PRODUCT-TO-SEED MASS RATIO OF A CONTINUOUS GRANULE BED

I want R, the mass of silicon granules withdrawn per unit mass of seed fed, for a trichlorosilane fluidised bed run at steady state. The seeds have diameter L₀ = 0.5 mm, and the growth number a = Gt/L₀ is 0.8, where G is the growth rate of the diameter and t the mean residence time. These notes hold two attempts. The first is wrong and I mark it so. The second gives

R = 1 + 3a + 6a² + 6a³.

PREMISES AND NOTATION

– Seeds enter at a constant rate of F granules per unit time. All are spheres of diameter L₀.
– Silicon deposits on granules alone, and every diameter grows at the same rate G, whatever its size. Granules stay spherical, and seed and deposit have the same density ρ.
– No granule breaks, none sticks to another, and no new ones form from the gas.
– The bed is well mixed and withdrawal is unselective: in a short time dt each granule present has the same chance dt/t of leaving, whatever its size or age.
– The granules are so many that I treat their numbers as continuous.

Let N be the number of granules in the bed. They leave at the rate N/t. At steady state this equals the feed rate, so N = Ft.

I write l = L/L₀ for the reduced diameter and ⟨ ⟩ for an average in which each granule counts once. Withdrawal is unselective, so the product is a fair sample of the bed, and ⟨ ⟩ has the same value for both.

A granule has mass πρL³/6. As many granules leave as enter, so the factor F and the factor πρ/6 cancel:

R = ⟨L³⟩/L₀³ = ⟨l³⟩.   (1)

Both attempts start from (1).

FIRST ATTEMPT: WRONG, KEPT TO SHOW THE SLIP

(W1) A granule that has spent a time θ in the bed has diameter L₀ + Gθ.

(W2) The mean time spent by a withdrawn granule is t, so the mean product diameter is L₀ + Gt, and ⟨l⟩ = 1 + a.

(W3) The product mass follows from the cube of the mean diameter: ⟨l³⟩ = (1 + a)³.

(W4) Hence R = (1 + a)³, which at a = 0.8 gives R = 5.832.

Wrong answer: 5.832 kg of product per kg of seed. For 100 kg of product I would then feed 17.15 kg of seed.

THE SYMPTOM: THE SILICON DOES NOT BALANCE

I test (W4) with a mass balance that needs no knowledge of how the sizes are distributed.

The volume πL³/6 of a granule grows at the rate (π/2)L²G. Summed over the N = Ft granules in the bed, the deposited mass per unit time is

Ft · ρ(π/2)G⟨L²⟩.

At steady state the mass withdrawn equals the seed mass fed plus the mass deposited:

F(πρ/6)⟨L³⟩ = F(πρ/6)L₀³ + Ft · ρ(π/2)G⟨L²⟩.

Division by F(πρ/6)L₀³ gives

R = 1 + 3a⟨l²⟩.   (2)

The variance ⟨l²⟩ − ⟨l⟩² cannot be negative. With ⟨l⟩ = 1 + a from (W2), therefore, ⟨l²⟩ ≥ (1 + a)², and (2) sets a floor under the ratio:

R ≥ 1 + 3a(1 + a)².   (3)

I compare this floor with the first attempt:

1 + 3a(1 + a)² − (1 + a)³ = 3a² + 2a³ > 0.

So (W4) lies below the floor for every a > 0. In this bed the floor is 8.776, and the first attempt gave 5.832. Granules with the mean diameter I had accepted in (W2) collect more silicon than (W4) lets out of the bed.

A check to first order in a would have missed this. Both (1 + a)³ and the floor begin with 1 + 3a, and they part at the term in a².

THE FAULTY LINE

(W1) and (W2) are sound. The fault is (W3), which replaces the mean of a cube by the cube of a mean.

To see what it drops, I write l = ⟨l⟩ + δ with ⟨δ⟩ = 0 and expand the cube:

⟨l³⟩ = ⟨l⟩³ + 3⟨l⟩⟨δ²⟩ + ⟨δ³⟩.   (4)

(W3) keeps the first term. The other two vanish if every granule leaves at the same age t, since then δ = 0 throughout. The formula (1 + a)³ thus belongs to a bed through which the granules pass in strict order of entry. That contradicts the premise that each granule present has the same chance of leaving.

MENDED DERIVATION

Step 1: the ages at withdrawal. I follow the seeds fed at one instant. Let S(θ) be the fraction of them still in the bed after a time θ. The chance of leaving per unit time is 1/t, so

dS/dθ = −S/t, S(0) = 1, and S = exp(−θ/t).

The fraction that leaves between θ and θ + dθ is −dS = exp(−θ/t) dθ/t. Feed and withdrawal are steady, so the product collected at any moment contains the ages in these same proportions.

Step 2: the sizes. With u = θ/t, the reduced diameter at withdrawal is l = 1 + au, and u has the probability density exp(−u) for u ≥ 0.

Step 3: the average of the cube. From (1),

R = ∫₀^∞ (1 + au)³ exp(−u) du
  = ∫₀^∞ (1 + 3au + 3a²u² + a³u³) exp(−u) du.

The integral of uᵏ exp(−u) from 0 to ∞ is k!, which is 1, 1, 2 and 6 for k = 0, 1, 2 and 3. Hence

R = 1 + 3a + 3a²·2 + a³·6
  = 1 + 3a + 6a² + 6a³.   (5)

At a = 0.8 this is R = 10.312.

Step 4: the balance that exposed the slip. The same density gives

⟨l²⟩ = 1 + 2a + 2a².

Put into (2), this yields

R = 1 + 3a(1 + 2a + 2a²) = 1 + 3a + 6a² + 6a³,

in agreement with (5). The silicon now balances, and the value lies above the floor (3).

Growth number a is the only quantity varied in the plot, which shows R from the mended result (5), the floor (3) and the first attempt (W4). The three curves leave R = 1 with the same slope and then separate, the mended result running highest and the first attempt lowest. The vertical line marks this bed, a = 0.8.

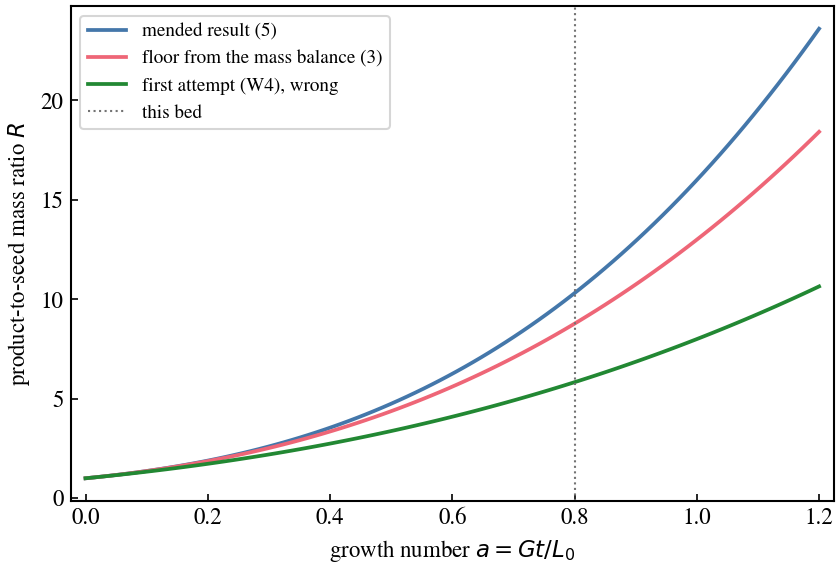

Step 5: a second route, without the age distribution. I balance the sum of Lᵏ over all granules, for k = 1, 2, 3. Growth raises Lᵏ of one granule at the rate kGLᵏ⁻¹, so

F⟨Lᵏ⟩ = FL₀ᵏ + Ft · kG⟨Lᵏ⁻¹⟩,

or, after division by FL₀ᵏ,

⟨lᵏ⟩ = 1 + ka⟨lᵏ⁻¹⟩.

Starting from ⟨l⁰⟩ = 1, I get in turn

⟨l⟩ = 1 + a,
⟨l²⟩ = 1 + 2a(1 + a) = 1 + 2a + 2a²,
⟨l³⟩ = 1 + 3a(1 + 2a + 2a²) = 1 + 3a + 6a² + 6a³.

The last line is (5) again. The mean diameter of the first attempt survives as the first line of this ladder. The mass needs the third.

SIZE OF THE ERROR IN THIS BED

The deviation from the mean is δ = a(u − 1). For the density exp(−u) this gives ⟨δ²⟩ = a² and ⟨δ³⟩ = 2a³. The two terms that (W3) dropped from (4) are therefore

3⟨l⟩⟨δ²⟩ = 3(1 + a)a², here 3.456,
⟨δ³⟩ = 2a³, here 1.024.

Their sum is the shortfall:

R − (1 + a)³ = 3a² + 5a³, here 4.480.

Side by side, in kg of product per kg of seed:

first attempt (wrong): 5.832
floor from the mass balance: 8.776
mended result: 10.312

The slip loses 43.4 % of the product mass.

Where the lost mass sits. A granule is larger than the mean diameter if u > 1. The fraction of granules that meet this condition is exp(−1), or 36.8 %. Their share of the product mass is

(1/R) ∫₁^∞ (1 + au)³ exp(−u) du,

which is 84.2 % here. The mean diameter is L₀(1 + a) = 0.900 mm, while a granule of average mass has the diameter L₀R^(1/3) = 1.088 mm. Cubing the first in place of the second is the whole slip.

Seed feed. For 100 kg of product the bed needs 9.70 kg of seed, and the first attempt asked for 17.15 kg. If I fed that larger amount and held a at 0.8, I would withdraw 176.8 kg instead of 100 kg.

Trichlorosilane. The silicon deposited per kg of seed is R − 1, which is 9.312 kg, against 4.832 kg in the first attempt. At a fixed yield of deposited silicon per molecule of trichlorosilane fed, the gas needed per kg of seed is proportional to R − 1. The bed then needs 1.93 times the trichlorosilane that the slip would have me supply.

Residence time. I can also run the slip backwards. Suppose the ratio 10.312 is prescribed and I solve for a. The wrong formula gives a = R^(1/3) − 1 = 1.177, where (5) gives 0.8. At fixed G and L₀ the residence time is proportional to a, so I would set it 1.47 times too long.

Dependence on a. The fraction of the true ratio that the slip retains is

(1 + a)³ / (1 + 3a + 6a² + 6a³).

Its derivative with respect to a is

−6a(1 + 2a)(1 + a)² / (1 + 3a + 6a² + 6a³)²,

which is negative for a > 0. The fraction therefore falls steadily from 1 at a = 0 towards 1/6 as a grows without bound. At a = 0.8 it stands at 0.566.